\section*{Margin comments on the steady boundary layer in linear oxidation}

The line under comment reads
\begin{equation}
C(x)=C_b+(am-1)\,C_b\,e^{-avx/D},\qquad
\Delta Q=\frac{(am-1)\,C_b D}{av}.
\label{eq:line}
\end{equation}
Its symbols are fixed as follows. Oxide thickness grows at the constant rate $v$, and each unit of it consumes a thickness $a<1$ of silicon. The coordinate $x$ starts at the moving interface and points into the silicon, which fills $x>0$ without end. $C$ is the dopant concentration in silicon, uniform and equal to $C_b$ before oxidation, and $D$ is its constant diffusivity. The segregation coefficient is $m=C_s/C_{ox}$, with $C_s=C(0,t)$ and $C_{ox}$ the concentration on the oxide side of the interface. Dopant does not diffuse in the oxide, and none is stored in the interface plane. $\Delta Q$ is the excess dose per area in the silicon.

\subsection*{Comment 1, at ``measured from the moving interface''}

\textbf{Problem.} Diffusion obeys Fick's second law in coordinates fixed to the silicon lattice. Find the law in the coordinate $x$.

\textbf{Solution.} Let $z$ be the depth fixed to the lattice. The interface lies at $z=avt$, because silicon is consumed at the rate $av$ and not $v$. Hence $x=z-avt$. A time derivative at fixed $x$ follows a point that moves through the lattice at speed $av$, so
\begin{equation}
\left.\frac{\partial C}{\partial t}\right|_x
=\left.\frac{\partial C}{\partial t}\right|_z+av\,\frac{\partial C}{\partial x}
=D\,\frac{\partial^2 C}{\partial x^2}+av\,\frac{\partial C}{\partial x}.
\label{eq:transport}
\end{equation}
The right side is the $x$-derivative of $DC'+avC$, where the prime means $\partial/\partial x$. This quantity is the dopant flux towards the interface, as seen from the interface: $DC'$ is the diffusive part, and $avC$ is carried by the approaching lattice.

\subsection*{Comment 2, at ``non-diffusing oxide''}

\textbf{Problem.} Find the boundary condition at $x=0$.

\textbf{Solution.} Seen from the interface, silicon arrives at speed $av$ and oxide leaves at speed $v$. The oxide made in a time $dt$ has thickness $v\,dt$ and holds the dose $C_{ox}v\,dt=(C_s/m)\,v\,dt$. It takes this dose along unchanged, since nothing diffuses in it. With no storage in the interface plane, arrival equals departure:
\begin{equation}
D\,C'(0,t)+av\,C_s=\frac{v}{m}\,C_s .
\label{eq:bc}
\end{equation}
The factor $a$ stands on the silicon side and is absent on the oxide side. This asymmetry is the origin of the product $am$ in \eqref{eq:line}.

\subsection*{Comment 3, at the factor $am-1$}

\textbf{Problem.} Find the time-independent solution of \eqref{eq:transport} and \eqref{eq:bc} that tends to $C_b$ deep in the silicon. When is dopant depleted at the interface?

\textbf{Solution.} In the steady state the flux $DC'+avC$ does not depend on $x$. Deep in the silicon $C'\to0$ and $C\to C_b$, so its value is $avC_b$:
\begin{equation}
D\,C'+av\,C=av\,C_b
\quad\Longrightarrow\quad
C=C_b+A\,e^{-avx/D}.
\end{equation}
At $x=0$ the same flux equals $vC_s/m$ by \eqref{eq:bc}. Therefore
\begin{equation}
\frac{v}{m}C_s=av\,C_b
\quad\Longrightarrow\quad
C_s=am\,C_b,\qquad A=(am-1)\,C_b .
\end{equation}
The profile is flat at $m=1/a$, piles up for $m>1/a$ and is depleted for $m<1/a$. Since $a<1$, a dopant with $1<m<1/a$ is depleted although its equilibrium concentration is higher in silicon than in oxide: the oxide takes up more volume than the silicon it replaces.

\subsection*{Comment 4, at ``stored excess dose''}

\textbf{Problem.} Compute $\Delta Q$ in the steady state, and find the law by which it changes before that state is reached.

\textbf{Solution.} Integration of the exponential gives
\begin{equation}
\Delta Q=\int_0^\infty (C-C_b)\,dx=(am-1)\,C_b\,\delta,
\qquad \delta=\frac{D}{av},
\label{eq:dose}
\end{equation}
which is negative for $am<1$. Integration of \eqref{eq:transport} over $x$, with \eqref{eq:bc} at the lower limit, gives at any time
\begin{equation}
\frac{d\,\Delta Q}{dt}=av\,C_b-\frac{v}{m}\,C_s .
\label{eq:rate}
\end{equation}
The first term is the dopant supplied by consumed silicon, the second is the dopant buried in new oxide. Once $\Delta Q$ is constant, the new oxide holds $C_{ox}=aC_b$, whatever $m$ and $D$ are. Segregation sets how much dopant must collect in the silicon before this balance is met.

\subsection*{Comment 5, at ``profile'', before it is steady}

\textbf{Problem.} Use the scaled quantities
\begin{equation}
s=\frac{avx}{D},\qquad \tau=\frac{a^2v^2t}{D},\qquad c=\frac{C}{C_b},\qquad k=\frac{1}{am},
\end{equation}
and the functions
\begin{equation}
\varphi_q(s,\tau)=e^{-qs-q(1-q)\tau}\,
\operatorname{erfc}\!\left(\frac{s+(1-2q)\tau}{2\sqrt{\tau}}\right).
\end{equation}
Show that the concentration at all times is
\begin{equation}
c=1+\frac{1-k}{2k}\,\varphi_1-\frac12\,\varphi_0+\left(1-\frac{1}{2k}\right)\varphi_{1-k}.
\label{eq:transient}
\end{equation}

\textbf{Solution.} In scaled form, \eqref{eq:transport} and \eqref{eq:bc} read
\begin{equation}
\frac{\partial c}{\partial\tau}=\frac{\partial^2c}{\partial s^2}+\frac{\partial c}{\partial s},
\qquad
\frac{\partial c}{\partial s}=-(1-k)\,c\quad\text{at } s=0 .
\end{equation}
\emph{Differential equation.} Write $\varphi_q=e^{-qs-q(1-q)\tau}f$. The equation for $c$ turns into $f_\tau=f_{ss}+(1-2q)f_s$. This is the heat equation in the shifted coordinate $s+(1-2q)\tau$, and the complementary error function above solves it. So each $\varphi_q$ is a solution, and so is \eqref{eq:transient}.

\emph{Start.} For $s>0$ and $\tau\to0$ each $\varphi_q$ vanishes, hence $c\to1$.

\emph{Interface.} At $s=0$ the exponents combine through $q(1-q)+(1-2q)^2/4=1/4$, so that
\begin{equation}
\frac{\partial\varphi_q}{\partial s}=-q\,\varphi_q-\frac{e^{-\tau/4}}{\sqrt{\pi\tau}} .
\end{equation}
The last term is the same for every $q$, and the three coefficients in \eqref{eq:transient} add to zero, so it cancels. In $\partial c/\partial s+(1-k)c$ the function $\varphi_{1-k}$ drops out, and what remains is $(1-k)\left[1-\tfrac12(\varphi_1+\varphi_0)\right]$. At $s=0$ one has $\varphi_1+\varphi_0=\operatorname{erfc}(-\sqrt\tau/2)+\operatorname{erfc}(\sqrt\tau/2)=2$, so the condition holds. Bounded solutions of this linear parabolic problem are unique, which makes \eqref{eq:transient} the concentration sought.

\subsection*{Comment 6, at ``long-time''}

\textbf{Problem.} Show that \eqref{eq:transient} tends to the steady profile, that the dose collected on the way equals \eqref{eq:dose}, and find the relaxation time for $am>2$.

\textbf{Solution.} At fixed $s$ and $\tau\to\infty$, $\varphi_1\to2e^{-s}$ and $\varphi_0\to0$. For $k<1/2$ the factor $e^{-k(1-k)\tau}$ removes $\varphi_{1-k}$. For $k\ge1/2$ the bound $\operatorname{erfc}z\le e^{-z^2}$, valid for $z\ge0$, gives $\varphi_{1-k}\le e^{-(s+\tau)^2/(4\tau)}\to0$. Hence
\begin{equation}
c\to1+\frac{1-k}{k}\,e^{-s}=1+(am-1)\,e^{-avx/D}.
\end{equation}
At the interface \eqref{eq:transient} becomes
\begin{equation}
c(0,\tau)=\frac{1}{2k}\left[1+\operatorname{erf}\frac{\sqrt\tau}{2}
+(2k-1)\,e^{-k(1-k)\tau}\operatorname{erfc}\frac{(2k-1)\sqrt\tau}{2}\right].
\label{eq:surface}
\end{equation}
By \eqref{eq:rate} the collected dose, in units of $C_b\delta$, is the integral of $1-k\,c(0,\tau)$. Integration by parts supplies, for $k\ne1$,
\begin{equation}
\int_0^\infty\!\operatorname{erfc}\frac{\sqrt\tau}{2}\,d\tau=2,\qquad
\int_0^\infty\! e^{-k(1-k)\tau}\operatorname{erfc}\frac{(2k-1)\sqrt\tau}{2}\,d\tau=\frac2k ,
\end{equation}
and therefore
\begin{equation}
\int_0^\infty\left[1-k\,c(0,\tau)\right]d\tau
=1-\frac{2k-1}{k}=\frac1k-1=am-1 .
\end{equation}
This is \eqref{eq:dose}. For $k=1$ the profile stays flat and both sides vanish. The excess in the steady layer is thus the dopant that the oxide failed to take up during the transient; for $am<1$ the missing dose is what it took in excess.

For $am>2$, that is $k<1/2$, the slowest term in \eqref{eq:surface} decays as $e^{-k(1-k)\tau}$, because $k(1-k)<1/4$. In ordinary time its decay constant is
\begin{equation}
t_r=\frac{D}{k(1-k)\,a^2v^2}=\frac{m^2D}{(am-1)\,v^2}.
\label{eq:tr}
\end{equation}
``Long-time'' then means $t\gg t_r$.

Transient profiles from \eqref{eq:transient} at three times up to $t_r$ are compared with the steady exponential in the figure, where $am=$~4.40 is held fixed. The pile-up grows in height and reaches deeper as time passes, but at $t=t_r$ the interface concentration is still only 3.47~$C_b$, against 4.40~$C_b$ in the steady state.

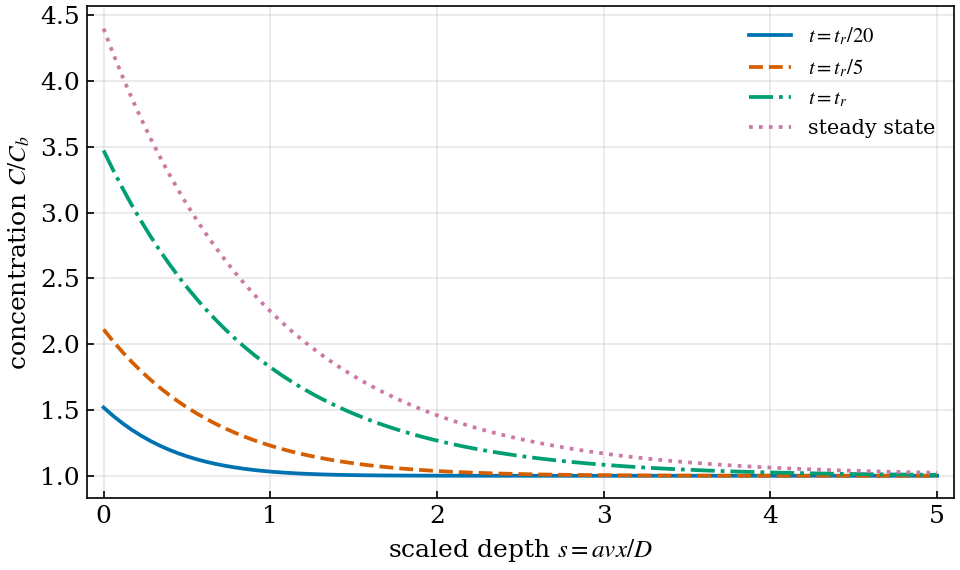

\subsection*{Comment 7, at the use of the line for antimony}

\textbf{Problem.} Silicon with a uniform antimony concentration of 10¹⁷~cm$^{-3}$ is oxidised in high-pressure steam at 900~$^\circ$C, with $m=$~10. The model takes these assumed parameters: $a=$~0.44, $D=$~5 × 10⁻¹⁷~cm$^2$/s and a constant $v=$~0.5~nm/s. Steam pressure enters through $v$. A continuous profile is accepted if its decay length $\delta$ is at least an assumed resolution length $\ell=$~5~nm. Evaluate \eqref{eq:line} and decide whether the profile is accepted.

\textbf{Solution.} The product $am$ is 4.40, so the model predicts pile-up, and \eqref{eq:tr} applies. The formulas give
\begin{itemize}
\item interface concentration $C_s=amC_b$: 4.40 × 10¹⁷~cm$^{-3}$;
\item concentration in new oxide $aC_b$: 4.40 × 10¹⁶~cm$^{-3}$;
\item decay length $\delta=D/(av)$: 0.0227~nm;
\item excess dose $\Delta Q$: 7.73 × 10⁸~cm$^{-2}$;
\item relaxation time $t_r$: 0.588~s.
\end{itemize}
The decay length is below $\ell$, so the profile is rejected: with these parameters the exponential is a formal solution, and $C_s$, $\Delta Q$ and $t_r$ share that status. The oxide concentration $aC_b$ stands on firmer ground, since by \eqref{eq:rate} it needs dopant balance and a constant stored dose, but no resolved layer.

The condition $\delta\ge\ell$ turns into a ceiling on the growth rate,
\begin{equation}
v\le v_c=\frac{D}{a\ell},
\end{equation}
which is 0.00227~nm/s here. The assumed rate exceeds it by a factor of 220. At $v=v_c$ the same model stores an excess dose of 1.70 × 10¹¹~cm$^{-2}$ and relaxes with $t_r=$~2.85 × 10⁴~s, during which 64.7~nm of oxide grow. Slower growth thus widens the layer and enlarges its dose in proportion to $1/v$, lengthens the transient in proportion to $1/v^2$, and leaves the interface ratio $C_s/C_b=am$ unchanged.